Exponentially graded base: drift field, carrier profile, current and transport factor

QUESTION

A model npn drift transistor has a p-type germanium base of width W = 5 µm at 300 K. The acceptor density falls from the emitter edge of the base, x = 0, to the collector edge, x = W, as

N(x) = N(0) exp(−ηx/W), with N(0)/N(W) = 100.

The assumed parameters of the model are an electron diffusion coefficient D = 50 cm²/s, an electron lifetime τ = 10⁻⁶ s, an acceptor density N(0) = 10¹⁷ cm⁻³ and an excess electron density n(0) = 10¹³ cm⁻³ at the emitter edge.

Find
(a) the built-in field,
(b) the electron profile without recombination,
(c) the current density without recombination,
(d) the transport factor to first order in the recombination rate,
(e) the transport factor for any recombination rate,
(f) the values for the model transistor.

Derive (a) to (e) by two independent methods, and state what each method assumes.

CONVENTIONS AND COMMON PREMISES

The elementary charge q is positive, and V_T = kT/q is the thermal voltage. The field E is positive when it points along +x, from emitter to collector. F is the electron flux along +x, in electrons per area and time. J = qF is the magnitude of the electron current density. The conventional current has the opposite direction to F.

The total electron density is n_eq + n, where n_eq is the equilibrium density and n the excess. The diffusion length is L = √(Dτ). Two abbreviations are used: u = x/W and w = W/L. The transport factor is the ratio of the electron flux that leaves the base at the collector edge to the net flux that enters it at the emitter edge:

α_T = F(W)/F(0).

Both derivations rest on these premises:

1. The flow of electrons is steady and one-dimensional, and the temperature is uniform.
2. The acceptors are fully ionised, the base is neutral, and injection is low (n much smaller than N), so the hole density is N(x).
3. The semiconductor is non-degenerate, and its intrinsic density n_i is uniform, so n_eq = n_i²/N.
4. The hole current along x is zero.
5. D, τ and the electron mobility μ are uniform, with the Einstein relation D = μV_T.
6. The excess density is zero at the collector edge, n(W) = 0. The law of the junction gives this for zero collector–base bias.
7. The grading parameter η is positive. A uniform base is the limit η → 0.

FIRST DERIVATION: THE TRANSPORT EQUATION SOLVED AS A DIFFERENTIAL EQUATION

(a) Field [2 marks]

The hole current density is the sum of a drift and a diffusion term. With the Einstein relation for holes, D_p = μ_p V_T, and with the hole density N, it is

J_p = qμ_p (N E − V_T dN/dx).

Setting J_p = 0 gives

E = (V_T/N) dN/dx = −ηV_T/W.

The field is uniform and has magnitude ηV_T/W. It points towards the emitter, so the force −qE on an electron points towards the collector.

(b) Profile without recombination [3 marks]

The electron flux is

F = −D dn/dx − μnE = −D dn/dx + (ηD/W) n.

The equilibrium density is proportional to 1/N, hence to exp(ηx/W), and its two terms cancel in this expression. The flux can therefore be written with the excess density alone. In terms of u,

ηn − dn/du = FW/D.

Without recombination F does not depend on u. A particular solution is the constant FW/(ηD), and the homogeneous solution is proportional to exp(ηu):

n = FW/(ηD) + C exp(ηu).

The condition n = 0 at u = 1 fixes C = −[FW/(ηD)] exp(−η). With F = J/q,

n(x) = [JW/(qDη)] {1 − exp[−η(1 − x/W)]}.

The drift part of the flux is (ηD/W) n. Its share of F is 1 − exp[−η(1 − u)], and the share of diffusion is exp[−η(1 − u)]. At the collector edge, where n = 0, diffusion carries the whole flux.

(c) Current density without recombination [2 marks]

At x = 0 the profile gives n(0) = [JW/(qDη)] [1 − exp(−η)]. Solved for J,

J = [qDn(0)/W] η/[1 − exp(−η)].

For η → 0 the last factor tends to 1, and J becomes the diffusion current qDn(0)/W of a uniform base.

(d) Transport factor to first order [3 marks]

With recombination the steady continuity equation is dF/dx = −n/τ. Integrated over the base and divided by F(0), it gives

1 − α_T = [1/(τF(0))] ∫₀ᵂ n dx.

The factor 1/τ is already of first order. The profile under the integral is thus needed to zeroth order, which is the result of (b) with F = F(0):

1 − α_T ≈ [W²/(Dτη)] ∫₀¹ {1 − exp[−η(1 − u)]} du.

The integral equals 1 − [1 − exp(−η)]/η. Since Dτ = L²,

1 − α_T ≈ (W/L)² [η − 1 + exp(−η)]/η².

For η → 0 the expansion exp(−η) = 1 − η + η²/2 − … gives (W/L)²/2.

(e) Transport factor for any recombination rate [4 marks]

The flux law inserted into dF/dx = −n/τ and multiplied by W²/D gives

d²n/du² − η dn/du − w²n = 0.

The trial function exp(λu) leads to λ² − ηλ − w² = 0, hence to λ = η/2 ± s with

s² = η²/4 + (W/L)², s > 0.

The combination that vanishes at u = 1 and equals n(0) at u = 0 is

n = n(0) exp(ηu/2) sinh[s(1 − u)]/sinh s.

Its derivative is

dn/du = [n(0)/sinh s] exp(ηu/2) {(η/2) sinh[s(1 − u)] − s cosh[s(1 − u)]}.

The flux F = (D/W)(ηn − dn/du) is then

F = [Dn(0)/(W sinh s)] exp(ηu/2) {(η/2) sinh[s(1 − u)] + s cosh[s(1 − u)]}.

At the two edges this becomes

F(0) = [Dn(0)/W] (η/2 + s coth s),
F(W) = [Dn(0)/W] s exp(η/2)/sinh s.

Their ratio is the transport factor:

α_T = exp(η/2)/[cosh s + (η/2s) sinh s].

This agrees with (d). Let G = 1/α_T, as a function of s². Because d/d(s²) = (1/2s) d/ds,

dG/d(s²) = [exp(−η/2)/(2s)] [sinh s + (η/2s) cosh s − (η/2s²) sinh s].

For w = 0 one has s = η/2 and G = 1. The derivative there is

(1/η) exp(−η/2) [exp(η/2) − (2/η) sinh(η/2)] = [η − 1 + exp(−η)]/η².

A change of s² by w² therefore raises 1/α_T, and lowers α_T, by w² times this number to first order.

SECOND DERIVATION: EQUILIBRIUM STATISTICS AND THE FATE OF SINGLE ELECTRONS

(a) Field [2 marks]

In equilibrium the Fermi level is constant, and the hole density depends on the electrostatic potential ψ through the Boltzmann factor exp(−ψ/V_T). Since the hole density is N,

ψ(x) − ψ(0) = −V_T ln[N(x)/N(0)] = ηV_T x/W.

The potential rises linearly towards the collector, so

E = −dψ/dx = −ηV_T/W.

At low injection and with zero hole current, the hole density and the level of the holes stay as they were, and the field keeps this value under bias.

(b) Profile without recombination [3 marks]

Let E_F be the equilibrium Fermi level and E_Fn the quasi-Fermi level of the electrons. Then

n_eq + n = n_eq exp[(E_Fn − E_F)/kT].

The electron flux follows the gradient of E_Fn:

F = −(μ/q)(n_eq + n) dE_Fn/dx.

The logarithm of the first relation gives E_Fn = E_F + kT ln(1 + n/n_eq). With E_F constant and D = μV_T, the flux becomes

F = −D n_eq d(n/n_eq)/dx.

Inserting n_eq = n_i²/N removes n_i:

F = −(D/N) d(nN)/dx.

Without recombination F is constant. Integration from x to W, with n(W) = 0, gives

n(x) N(x) = (F/D) ∫ₓᵂ N(x′) dx′.

For the exponential base the integral is [N(0)W/η] [exp(−ηx/W) − exp(−η)]. Division by N(x) and F = J/q yield

n(x) = [JW/(qDη)] {1 − exp[−η(1 − x/W)]}.

(c) Current density without recombination [2 marks]

The integral relation taken at x = 0 reads

J = qDn(0) N(0)/∫₀ᵂ N dx.

The acceptors per area of the base are ∫₀ᵂ N dx = N(0)W [1 − exp(−η)]/η, so

J = [qDn(0)/W] η/[1 − exp(−η)].

(d) Transport factor to first order [3 marks]

Thermal generation balances the recombination of n_eq, so the excess obeys a linear law without a thermal source. It can be followed as a set of independent electrons. Each drifts with velocity v = μ|E| = ηD/W, diffuses with coefficient D, and recombines with probability δ/τ in a short time δ.

The steady excess inside the base is fixed by the net flux F(0) and by n(W) = 0. The same interior state results when the emitter edge is replaced by a reflecting wall, at which F(0) new electrons per area and time are released. Then α_T is the probability that an electron released at the wall reaches x = W before it recombines.

Consider first an electron that cannot recombine, and let t(x) be its mean time to reach W from x. In the time δ its displacement Δ has mean vδ and mean square 2Dδ. Averaging over this first step gives

t(x) = δ + t(x) + vδ t′(x) + Dδ t″(x) + terms of higher order in δ,

and therefore Dt″ + vt′ = −1.

The electron has arrived at x = W, so t(W) = 0. From the wall a step leads a distance |Δ| into the base, whose mean is proportional to √δ. The step relation at x = 0 then contains one term of order √δ, namely the mean of |Δ| times t′(0). It has nothing to cancel it, so t′(0) = 0.

Multiplication of the equation by exp(vx/D) and one integration from the wall give

t′(x) = −(1/v) [1 − exp(−vx/D)].

With v/D = η/W, a second integration gives the mean transit time

t(0) = (1/v) ∫₀ᵂ [1 − exp(−ηx/W)] dx = (W²/D) [η − 1 + exp(−η)]/η².

An electron whose transit takes the time θ survives it with probability exp(−θ/τ). With ⟨…⟩ for the mean over all transits, α_T = ⟨exp(−θ/τ)⟩ and t(0) = ⟨θ⟩. For y ≥ 0 one has 1 − y ≤ exp(−y) ≤ 1 − y + y²/2. This encloses the loss:

t(0)/τ − ⟨θ²⟩/(2τ²) ≤ 1 − α_T ≤ t(0)/τ.

The mean square ⟨θ²⟩ is finite: from every point of the base the chance to reach the collector edge within a fixed time is at least some positive number, so the chance of a longer stay falls at least geometrically with time. To first order in 1/τ, with L² = Dτ,

1 − α_T ≈ t(0)/τ = (W/L)² [η − 1 + exp(−η)]/η².

The upper bound shows in addition that this expression is never smaller than the loss 1 − α_T.

(e) Transport factor for any recombination rate [4 marks]

Let φ(x) be the probability that an electron at x is collected before it recombines. It must survive the first step and then be collected from its new position:

φ(x) = (1 − δ/τ) [φ(x) + vδ φ′(x) + Dδ φ″(x)] + terms of higher order in δ.

The terms of order δ give Dφ″ + vφ′ − φ/τ = 0. In terms of u,

d²φ/du² + η dφ/du − w²φ = 0.

The sign of the drift term is opposite to that in the equation for n, because φ depends on the starting point of the electron. The boundary conditions are φ = 1 at u = 1 and, by the argument given for t, dφ/du = 0 at u = 0.

The exponents are −η/2 ± s, with s² = η²/4 + (W/L)². Written with φ(0) as prefactor,

φ = φ(0) exp(−ηu/2) [cosh(su) + B sinh(su)].

The slope at u = 0 is φ(0)(−η/2 + sB), so B = η/(2s). The condition φ = 1 at u = 1 then gives

α_T = φ(0) = exp(η/2)/[cosh s + (η/2s) sinh s].

WHAT EACH ROUTE ASSUMES

Both routes use premises 1 to 7. They differ in the laws that they add and in the place where the exponential doping enters.

The first route assumes the drift–diffusion laws for holes and electrons and local conservation of electrons with the loss rate n/τ. It uses the exponential doping at the start: the field becomes uniform, and the equation for n then has constant coefficients. The transport factor comes from a density, as the ratio of two fluxes.

The second route assumes Boltzmann statistics for (a), and a flux proportional to the gradient of the quasi-Fermi level for (b) and (c). The relation between nN and the integral of N was obtained before the shape of N was inserted, so it holds for any doping profile that meets premises 1 to 6. For (d) and (e) the route assumes independent electrons, random steps with mean vδ and mean square 2Dδ, and a recombination probability per time that depends neither on position nor on the time already spent in the base. The transport factor comes from a probability, without the density profile in the presence of recombination.

(f) VALUES FOR THE MODEL TRANSISTOR [4 marks]

Grading and field. The doping ratio gives η = ln(N(0)/N(W)) = 4.605. With V_T = 0.02585 V, the field has magnitude ηV_T/W = 238 V/cm, and the potential across the base is ηV_T = 0.119 V.

Profile. Without recombination, n(x)/n(0) = {1 − exp[−η(1 − x/W)]}/[1 − exp(−η)]. For η → 0 this becomes 1 − x/W.

x/W     graded base     uniform base
0       1               1
1/4     0.978           3/4
1/2     0.909           1/2
3/4     0.691           1/4
1       0               0

At the emitter edge drift carries 99 percent of the flux.

Current density. The factor η/[1 − exp(−η)] is 4.65, so at equal n(0), D and W the graded base carries 4.65 times the current of the uniform one. The current density is J = 0.745 A/cm².

Low injection. Let r = N(0)/N(W) and y = exp(ηx/W). The profile gives

n/N = [n(0)/N(0)] (y − y²/r)/(1 − 1/r).

For r ≥ 2 this is largest at y = r/2, that is at x/W = 1 − (ln 2)/η = 0.849, where drift and diffusion carry equal shares. The largest value is [n(0)/N(0)] r²/[4(r − 1)] = 0.253 percent, so the assumed n(0) keeps the excess below one percent of the doping throughout the base.

Transport factor. The diffusion length is L = 70.7 µm, and W/L = 0.0707. The results are

mean transit time t(0) = 8.52 × 10⁻¹⁰ s,
first-order loss 1 − α_T ≈ 8.5233 × 10⁻⁴,
loss from the closed form 1 − α_T = 8.5184 × 10⁻⁴,
transport factor α_T = 0.999148.

The first-order loss is the larger of the two, as the bound in the second derivation requires. A uniform base with the same W and L has the first-order loss (W/L)²/2 = 0.00250. The grading multiplies this by 2[η − 1 + exp(−η)]/η² = 0.341.

How wide may the base be, compared with the diffusion length, before the first-order loss fails? The loss 1 − α_T is plotted against W/L from the closed form and to first order, for the graded base with N(0)/N(W) fixed at 100 and for a uniform base. The two results merge at the W/L of the model transistor and separate as the base widens; at W/L = 1 the gap is clear for the uniform base but still small for the graded one, whose loss is the lower throughout.

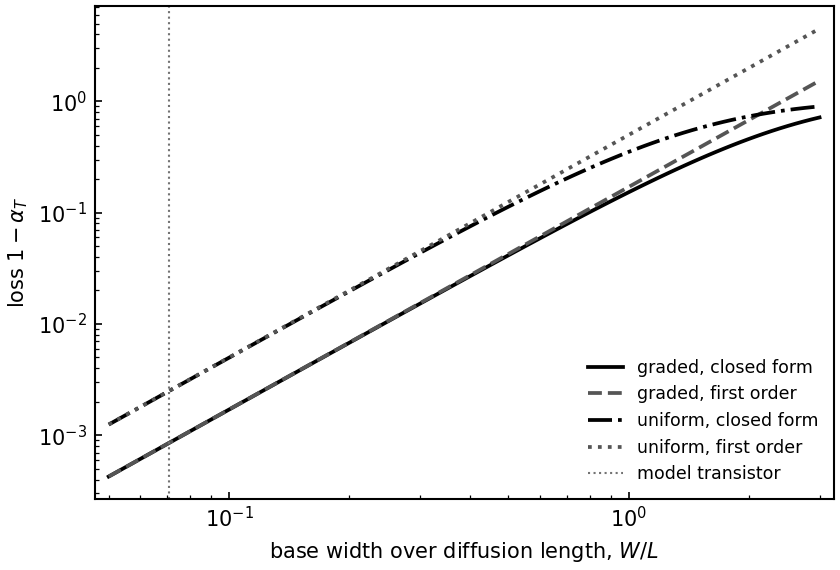

The current density, the transit time and the losses rest on the assumed parameters and belong to the model. The field and the relative profile without recombination follow from the doping ratio, the width and the temperature.